## How does a plasma ALD half-cycle saturate when the radical supply is fixed?

> I am modelling the O₂ plasma step of Al₂O₃ growth on a single wafer in an oxide-coated chamber. The plasma makes $G$ oxygen radicals per second, whatever the surfaces do with them. If the radical flux were constant, the unreacted fraction $u$ of surface sites would decay exponentially. Here the wafer itself consumes radicals, so the flux changes during the step. What is $u(t)$, and can it be found without solving a rate equation?

## Answer

With radical production starting at $t=0$ on a fully unreacted surface, $u$ obeys

$$
a\ln\frac1u+b\,(1-u)=\frac{sGt}{N_0},\qquad a=\gamma_wA_w+\gamma_fA_s,\quad b=sA_s. \tag{1}
$$

The second derivation below uses counting in place of a rate equation.

**Conventions**

- $A_s$ is the wafer area and $A_w$ the chamber-wall area. The adsorbed precursor sits on the wafer alone.
- $N_0$ is the initial number of reactive sites per unit wafer area. One radical converts one site, and a converted site stays converted.
- $s$ is the probability that a radical striking a fully unreacted film reacts. At unreacted fraction $u$ the probability is $su$.
- $\gamma_w$ and $\gamma_f$ are the numbers of gas radicals lost by recombination per collision with the wall and with the film. Both are constant, so $\gamma_f$ does not depend on $u$.
- The reactor is well mixed: at each instant every surface receives the same number $\Phi$ of radical collisions per unit area and time.
- Radicals are lost at surfaces alone, and they are the only species that converts sites.

Both $a$ and $b$ are areas, as is $sGt/N_0$.

### Derivation 1: flux balance and a rate equation

Per unit time, the walls remove $\gamma_wA_w\Phi$ radicals, recombination on the film removes $\gamma_fA_s\Phi$, and the surface reaction removes $suA_s\Phi$. Let the number of radicals stored in the gas change at a rate much smaller than $G$. Production then equals loss:

$$
G=\Phi\,(a+bu)\quad\Longrightarrow\quad \Phi=\frac{G}{a+bu}.
$$

The flux therefore rises as the sites are used up. Each unit of wafer area loses sites at the rate $su\Phi$, so

$$
N_0\frac{du}{dt}=-su\Phi=-\frac{sGu}{a+bu}.
$$

Separate the variables and integrate from $u=1$ at $t=0$:

$$
\int_u^1\frac{a+by}{y}\,dy=\frac{sG}{N_0}\int_0^t dt'.
$$

The left side is $a\ln(1/u)+b(1-u)$, which gives (1).

### Derivation 2: counting collisions and radicals

Use the number $J$ of radical collisions with the wafer as the clock. A radical that bounces off and returns is counted again.

**Step 1: which sites survive.** The wafer has $M=N_0A_s$ sites, each with an equal share of the area. Each collision lands at random, independently of the earlier ones. A given unreacted site is hit with probability $1/M$ and then reacts with probability $s$. It survives $J$ collisions with probability

$$
\left(1-\frac{s}{M}\right)^J\;\longrightarrow\;e^{-sJ/M}
\qquad (M\to\infty,\ J/M\ \text{fixed}).
$$

Two given sites both survive with probability $[1-2(s/M)]^J\to e^{-2(sJ/M)}$, the square of the single-site limit. Their covariance therefore vanishes in the limit, and with it the variance of the surviving fraction. Hence $u=e^{-sJ/M}$, or

$$
J=\frac{M}{s}\ln\frac1u .
$$

**Step 2: where the radicals went.** Equal collision rates per unit area mean that the walls have received $JA_w/A_s$ collisions. The radicals lost so far are

$$
\underbrace{\gamma_w\frac{JA_w}{A_s}+\gamma_fJ}_{\text{recombined}}+\underbrace{M(1-u)}_{\text{reacted}}
=\frac{aJ}{A_s}+M(1-u).
$$

Let the number still in the gas at time $t$ be much smaller than $Gt$. The total lost is then $Gt$. Inserting $J$ and $M=N_0A_s$ gives

$$
Gt=\frac{N_0a}{s}\ln\frac1u+N_0A_s(1-u). \tag{2}
$$

Multiplication by $s/N_0$ gives (1).

### What the curve looks like

Equation (2) splits the exposure time into two parts:

$$
t=\frac1k\ln\frac1u+t_M(1-u),\qquad k=\frac{sG}{N_0a},\quad t_M=\frac{N_0A_s}{G}.
$$

The first part pays for recombination, the second for the sites converted.

- **Titration, $bu\gg a$:** the rate equation becomes $du/dt=-G/(N_0A_s)$. Nearly every radical finds a site, and $u$ falls linearly.
- **Exponential saturation, $bu\ll a$:** it becomes $du/dt=-ku$. As $u\to0$ the solution approaches $u=e^{-k(t-t_M)}$, an exponential delayed by the full titration time.
- **Crossover:** the fraction of lost radicals that react is $bu/(a+bu)$. For $a<b$ it passes through one half at $u=a/b$.

Equation (1) can also be solved for $u$ with the principal branch $W$ of the Lambert function, defined by $We^W=x$:

$$
u=\frac ab\,W\!\left[\frac ba\exp\!\left(\frac{b-sGt/N_0}{a}\right)\right].
$$

### A worked model

Take a wafer of diameter 300 mm and these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $G$ | 10¹⁸ s⁻¹ |
| $N_0$ | 5 nm⁻² |
| $s$ | 0.02 |
| $\gamma_w$ | 0.002 |
| $\gamma_f$ | 0.002 |
| $A_w$ | 0.3 m² |

They give $a=$ 7.41 cm² and $b=$ 14.1 cm², so the crossover lies at $u=$ 0.524. The times follow from (2):

| $u$ | Recombination part (s) | Titration part (s) | Total $t$ (s) |
|---|---|---|---|
| 0.5 | 0.128 | 0.177 | 0.305 |
| 0.1 | 0.427 | 0.318 | 0.745 |
| 0.01 | 0.854 | 0.350 | 1.20 |

These are results of the model, not measured properties of an Al₂O₃ process.

The plot below shows $u(t)$ for this wafer and the parameters in the table, together with the decay at a flux held at its initial value $G/(a+b)$ and the exponential $e^{-k(t-t_M)}$, drawn as $u=1$ until $t_M=$ 0.353 s. The full result starts along the constant-flux line, then falls ever more steeply on the logarithmic scale as the flux rises, and finally merges with the delayed exponential.

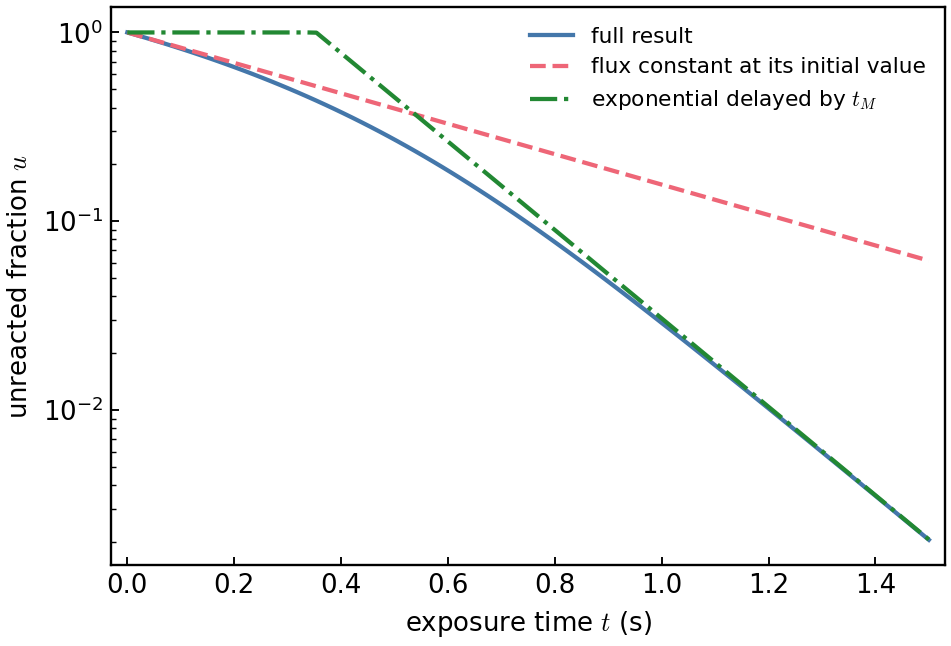

### What each route assumes

Both routes use the conventions listed above. They differ in how they treat the radicals stored in the gas, whose number I call $Q$.

**Derivation 1** needs $|dQ/dt|\ll G$ throughout the step, because it sets production equal to loss at each instant. It also treats $u$ as a continuous, deterministic variable from the start.

**Derivation 2** needs only $Q(t)\ll Gt$ at the time when $u$ is evaluated. The flux may vary in any way before that. It assumes independent random landings and a large number of sites, and from these it derives the deterministic $u$.

The second route also shows what the stored radicals do to the result. If the gas starts without radicals, the exact count replaces $Gt$ by $Gt-Q$. The time to reach a given $u$ is then the time from (2) plus $Q/G$.

To bound this delay, let the gas have volume $V$ and a Maxwellian velocity distribution with mean speed $\bar v$. Then $\Phi=(\bar v/4)(Q/V)$, and

$$
\frac{dQ}{dt}=G-(a+bu)\,\frac{\bar v}{4}\,\frac QV\le G-\frac Q\tau,\qquad \tau=\frac{V}{a\bar v/4}.
$$

With $Q(0)=0$ this gives $Q\le G\tau(1-e^{-t/\tau})<G\tau$, so the delay is less than $\tau$. For oxygen atoms of mass 16 amu, an assumed gas temperature of 400 K and an assumed volume of 0.01 m³, $\tau=$ 0.0742 s. That is 6.2 % of the time to reach $u=$ 0.01 in the table.

**If the precursor also covers the chamber walls**, the premise about $A_s$ changes. Let the wall sites have the same $s$ and $N_0$, with $\gamma_w$ unchanged. Wall and wafer receive equal collisions per site, so they share the same $u$. The count in Step 2 gains $N_0A_w(1-u)$ reacted radicals. Equation (1) keeps its form and $a$ keeps its value, while $b$ becomes $s(A_s+A_w)$. In the worked model the time to reach $u=$ 0.01 then rises from 1.20 s to 2.69 s.